\noindent\textbf{Student.} I have effective hard-sphere diameters $d$ for a Lennard-Jones model of methane, compressed along the 150 K isotherm to five number densities $\rho$. The values are made for the exercise and rounded to $h=0.01$ pm.

\begin{center}
\begin{tabular}{lccccc}
$\rho$ (nm$^{-3}$) & 14 & 15 & 16 & 17 & 18 \\
$d$ (pm) & 374.91 & 374.78 & 374.63 & 374.47 & 374.29
\end{tabular}
\end{center}

I am to infer the well depth $\varepsilon$ and the size $\sigma$. But $d$ falls by just 0.62 pm across the table. How can two parameters come out of what is nearly one number?

\medskip\noindent\textbf{Lecturer.} The level is one datum and the drift is a second. Take a classical fluid with pair potential $4\varepsilon[(\sigma/r)^{12}-(\sigma/r)^6]$ and write $\beta=1/(k_BT)$. The Weeks--Chandler--Andersen (WCA) reference potential is the repulsive branch, shifted to vanish at the minimum $r_m=2^{1/6}\sigma$:
\begin{equation}\label{eq:u0}
u_0(r)=\varepsilon\left[(r_m/r)^6-1\right]^2\quad(r<r_m),\qquad u_0(r)=0\quad(r\ge r_m).
\end{equation}
Let $y_d(r)$ be the cavity function of hard spheres of diameter $d$ at packing fraction $\eta=\pi\rho d^3/6$. With $\Theta$ the unit step, the WCA condition for $d$ is
\begin{equation}\label{eq:wca}
\int_0^\infty r^2y_d(r)\left[\exp(-\beta u_0)-\Theta(r-d)\right]dr=0 .
\end{equation}
Density enters through $y_d$, and that produces the drift.

\medskip\noindent\textbf{Student.} That needs $y_d$ as a function of distance, and I don't have it.

\medskip\noindent\textbf{Lecturer.} Our first approximation replaces $x^2y_d$, with $x=r/d$, by its tangent at contact:
\begin{equation}
x^2y_d\simeq s_0+s_1(x-1),\qquad s_0=y_d(d),\qquad s_1=2s_0+d\,y_d'(d).
\end{equation}
Integrate \eqref{eq:wca} by parts, using the antiderivative $F(x)=s_0(x-1)+s_1(x-1)^2/2$. The bracket vanishes at both ends, and the step contributes $F(1)=0$. What remains is $\langle F(r/d)\rangle=0$, where the average has the weight $w(r)=(d/dr)\exp(-\beta u_0)$, which is non-negative and integrates to one. Its mean and relative variance are
\begin{equation}
d_B=\langle r\rangle=\int_0^\infty\left[1-\exp(-\beta u_0)\right]dr,\qquad
\delta=\int_0^\infty\left(\frac{r}{d_B}-1\right)^2w(r)\,dr .
\end{equation}
With $q=d_B/d$ and $\kappa=s_1/(2s_0)$, the condition reads
\begin{equation}
q-1+\kappa\left[(q-1)^2+q^2\delta\right]=0 .
\end{equation}
The root that tends to one as $\delta\to0$ is $q=1-\kappa\delta+O(\delta^2)$. Keeping first order in $\delta$, our second approximation, gives the Verlet--Weis formula
\begin{equation}\label{eq:vw}
d=d_B\left(1+\frac{s_1}{2s_0}\,\delta\right)=d_B(1+\kappa\delta).
\end{equation}
Third, we adopt the Percus--Yevick contact values
\begin{equation}
s_0=\frac{1+\eta/2}{(1-\eta)^2},\qquad d\,y_d'(d)=-\frac{9\eta(1+\eta)}{2(1-\eta)^3},
\end{equation}
from which
\begin{equation}\label{eq:kappa}
\kappa(\eta)=\frac{11}{2}-\frac{9}{(1-\eta)(2+\eta)},\qquad
\kappa'(\eta)=-\frac{9(1+2\eta)}{(1-\eta)^2(2+\eta)^2}.
\end{equation}
Since $\kappa'<0$, the diameter shrinks as the packing fraction rises.

\medskip\noindent\textbf{Student.} But $\eta$ contains $d$, so \eqref{eq:vw} has the diameter on both sides. Isn't fitting it circular?

\medskip\noindent\textbf{Lecturer.} Predicting $d$ takes a self-consistent solution. Here $d_i$ is given, so each $\eta_i$ and $\kappa_i$ follows directly from the data. On an isotherm $d_B$ and $\delta$ are constants, and the points must lie on the line $d_i=a+b\kappa_i$, with $a=d_B$ and $b=d_B\delta$. Let $\bar\kappa$ be the mean of the five $\kappa_i$ and $S=\sum_i(\kappa_i-\bar\kappa)^2$. Unweighted least squares gives
\begin{equation}
b=\sum_iB_id_i,\quad B_i=\frac{\kappa_i-\bar\kappa}{S},\qquad
a=\sum_iA_id_i,\quad A_i=\frac15-\bar\kappa B_i .
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$\rho_i$ (nm$^{-3}$) & $\eta_i$ & $\kappa_i$ & $d_i-a-b\kappa_i$ (pm) \\ \hline
14 & 0.3863 & -0.6454 & -0.0011 \\
15 & 0.4134 & -0.8577 & 0.0021 \\
16 & 0.4405 & -1.0910 & -0.0013 \\
17 & 0.4674 & -1.3487 & 0.0006 \\
18 & 0.4942 & -1.6339 & -0.0003
\end{tabular}
\end{center}

Here $S=0.611$, $a=375.317$ pm and $b=0.6281$ pm, so $\delta=b/a=0.001674$.

\medskip\noindent\textbf{Student.} Those are two moments of a weight. I wanted $\varepsilon$ and $\sigma$.

\medskip\noindent\textbf{Lecturer.} Put $\tau=k_BT/\varepsilon$ and $z=\sqrt{\beta u_0}$. Equation \eqref{eq:u0} inverts to $r=r_m(1+z\sqrt\tau)^{-1/6}$, and the weight becomes $2z\exp(-z^2)\,dz$. Define
\begin{equation}
M_n(\tau)=\int_0^\infty 2z\exp(-z^2)\,(1+z\sqrt\tau)^{-n/6}\,dz .
\end{equation}
Then $\langle r^n\rangle=r_m^nM_n$, and
\begin{equation}\label{eq:invert}
\delta=\frac{M_2(\tau)}{M_1(\tau)^2}-1,\qquad \sigma=\frac{d_B}{2^{1/6}M_1(\tau)} .
\end{equation}
The size has cancelled from the first equation. Solving it numerically gives $\tau=1.048$, hence $\varepsilon/k_B=143.2$ K. The second then gives $\sigma=370.17$ pm.

\medskip\noindent\textbf{Student.} You found a root. Why shouldn't there be another, with a different well depth?

\medskip\noindent\textbf{Lecturer.} Because $\delta$ increases strictly with $\tau$. Write $X=r/d_B$, so that $\delta=\langle X^2\rangle-1$. At fixed $z$ and $\sigma$,
\begin{equation}
\ell=\frac{\partial\ln r}{\partial\ln\tau}=-\frac{z\sqrt\tau}{12(1+z\sqrt\tau)},\qquad
P=\frac{d\ln M_1}{d\ln\tau}=\langle X\ell\rangle .
\end{equation}
Therefore $\partial X/\partial\ln\tau=X(\ell-P)$, and
\begin{equation}
Q=\frac{d\ln\delta}{d\ln\tau}=\frac{2}{\delta}\left[\langle X^2\ell\rangle-\langle X^2\rangle\langle X\ell\rangle\right].
\end{equation}
The bracket is the covariance of $X$ and $\ell$ under the normalised weight $Xw$. Both decrease strictly with $z$, so Chebyshev's integral inequality makes it positive, and the root is unique. At our solution $P=-0.0365$ and $Q=0.557$.

\medskip\noindent\textbf{Student.} I still distrust the error bars. The straight-line formulas assume an error-free abscissa, and you computed yours from the ordinate.

\medskip\noindent\textbf{Lecturer.} Then we carry both shifts. Take $T$ and the $\rho_i$ as error-free, and work to first order in the errors $e_i$ of the diameters. An error $e_i$ moves $\kappa_i$ by $3\eta_i\kappa'(\eta_i)e_i/d_i$. The point therefore leaves the line by the vertical distance $g_ie_i$, where
\begin{equation}
g_i=1-\frac{3b\,\eta_i\kappa'(\eta_i)}{d_i}.
\end{equation}
This factor runs from 1.014 at the lowest density to 1.028 at the highest. The fitted coefficients change by $\Delta a=\sum_iA_ig_ie_i$ and $\Delta b=\sum_iB_ig_ie_i$. From \eqref{eq:invert} and $\varepsilon=k_BT/\tau$,
\begin{equation}\label{eq:chain}
\Delta\ln\varepsilon=-\frac1Q\left(\frac{\Delta b}{b}-\frac{\Delta a}{a}\right),\qquad
\Delta\ln\sigma=\frac{\Delta a}{a}+P\,\Delta\ln\varepsilon .
\end{equation}
Thus $\Delta\ln\varepsilon=\sum_iE_ie_i$ and $\Delta\ln\sigma=\sum_iG_ie_i$, with
\begin{equation}
E_i=-\frac{g_i}{Q}\left(\frac{B_i}{b}-\frac{A_i}{a}\right),\qquad G_i=\frac{g_iA_i}{a}+PE_i .
\end{equation}
Model the rounding errors as independent and uniform between $-h/2$ and $h/2$, each with variance $h^2/12$. The standard deviations are then
\begin{equation}
\frac{\mathrm{sd}(\varepsilon)}{\varepsilon}=\frac{h}{\sqrt{12}}\Big(\sum_iE_i^2\Big)^{1/2},\qquad
\frac{\mathrm{sd}(\sigma)}{\sigma}=\frac{h}{\sqrt{12}}\Big(\sum_iG_i^2\Big)^{1/2},
\end{equation}
or 1.08\% and 0.040\%. The result is
\begin{equation}
\varepsilon/k_B=(143.2\pm1.5)\ \mathrm{K},\qquad
\sigma=(370.17\pm0.15)\ \mathrm{pm}.
\end{equation}

\medskip\noindent\textbf{Student.} The diameters have five figures. Where did that precision go?

\medskip\noindent\textbf{Lecturer.} The well depth is read from the slope. Set $g_i=1$, drop $A_i/a$ from $E_i$ and use $\sum_iB_i^2=1/S$:
\begin{equation}
\frac{\mathrm{sd}(\varepsilon)}{\varepsilon}\simeq\frac{h}{\sqrt{12}\;b\,Q\sqrt S}.
\end{equation}
This gives 1.05\%, against the full 1.08\%. The rounding step is compared with $b$, which is smaller than $d_B$ by the factor $\delta$.

The line $d=d_B(1+\kappa\delta)$ flattens as the well deepens. The figure shows it against $\kappa$ at $T=150$ K for the inferred $\varepsilon$ and for half and twice that depth, each with $\sigma$ chosen so that the line passes through the mean of your five points. All three match the level, and even a factor of two in $\varepsilon$ moves the ends of the line by only a fraction of a picometre, but only the fitted line follows the drift.

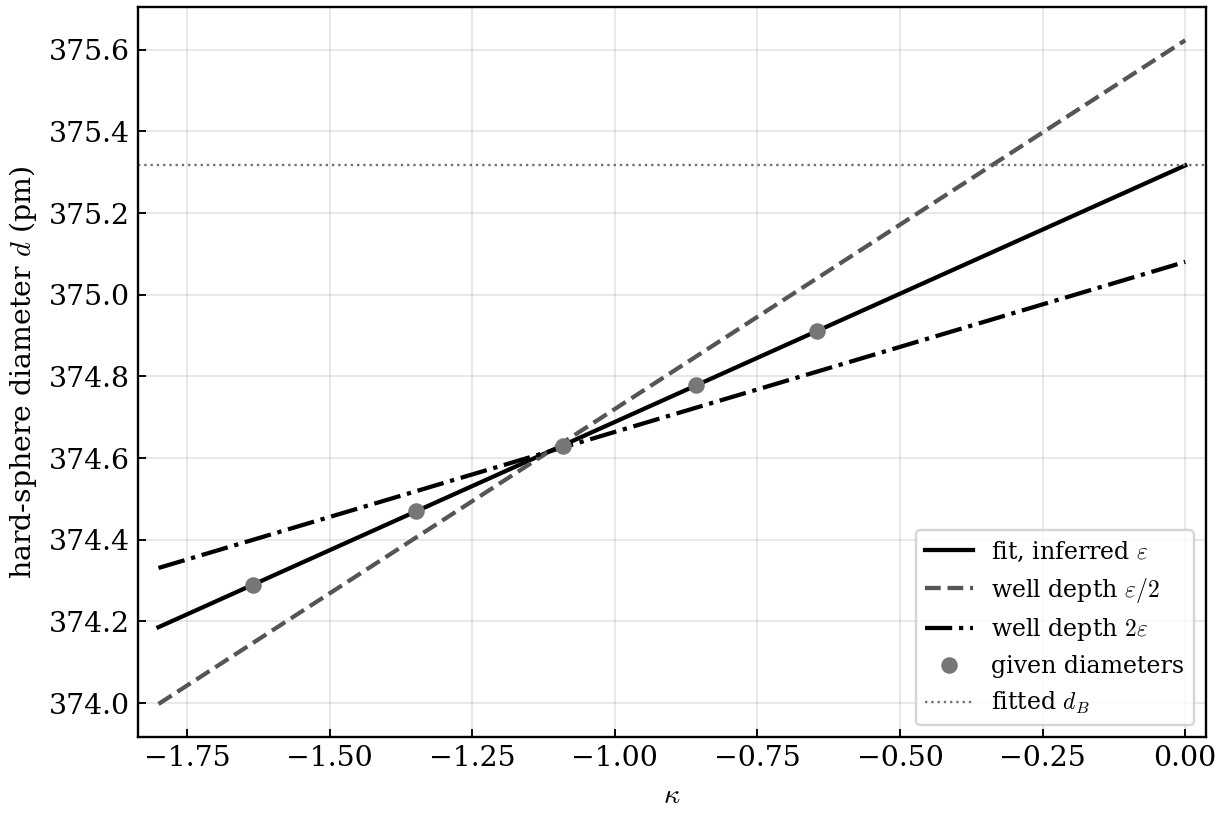

The size then inherits that error through the last term of \eqref{eq:chain}. Although $d_B$ has a standard deviation of 0.0044 pm, that of $\sigma$ is 0.15 pm. The correlation coefficient of the two parameters, $\sum_iE_iG_i/(\sum_iE_i^2\sum_iG_i^2)^{1/2}$, is $-0.99996$: a deeper well combined with a smaller $\sigma$ leaves $d_B$ unchanged.

\medskip\noindent\textbf{Student.} Rounding isn't random, though. The five errors could conspire.

\medskip\noindent\textbf{Lecturer.} Then drop independence and use $|e_i|\le h/2$. To first order,
\begin{equation}
|\Delta\ln\varepsilon|\le\frac h2\sum_i|E_i|,\qquad |\Delta\ln\sigma|\le\frac h2\sum_i|G_i| ,
\end{equation}
which gives bounds of 3.58\% and 0.135\%. Now we can compare. The table was made by solving \eqref{eq:vw} and \eqref{eq:kappa} self-consistently, with the assumed parameters $\varepsilon/k_B=145$ K and $\sigma=370$ pm, and rounding. The inferred values miss these by 1.25\% and 0.047\%, both inside the bounds.

\medskip\noindent\textbf{Student.} Then the agreement tests the inversion, and says nothing about the expansion itself.

\medskip\noindent\textbf{Lecturer.} Correct. The parameters are those of the model, and the uncertainties are those that the data errors produce under our premises: the WCA condition for a Lennard-Jones potential, the tangent at contact, first order in $\delta$, and the Percus--Yevick contact values.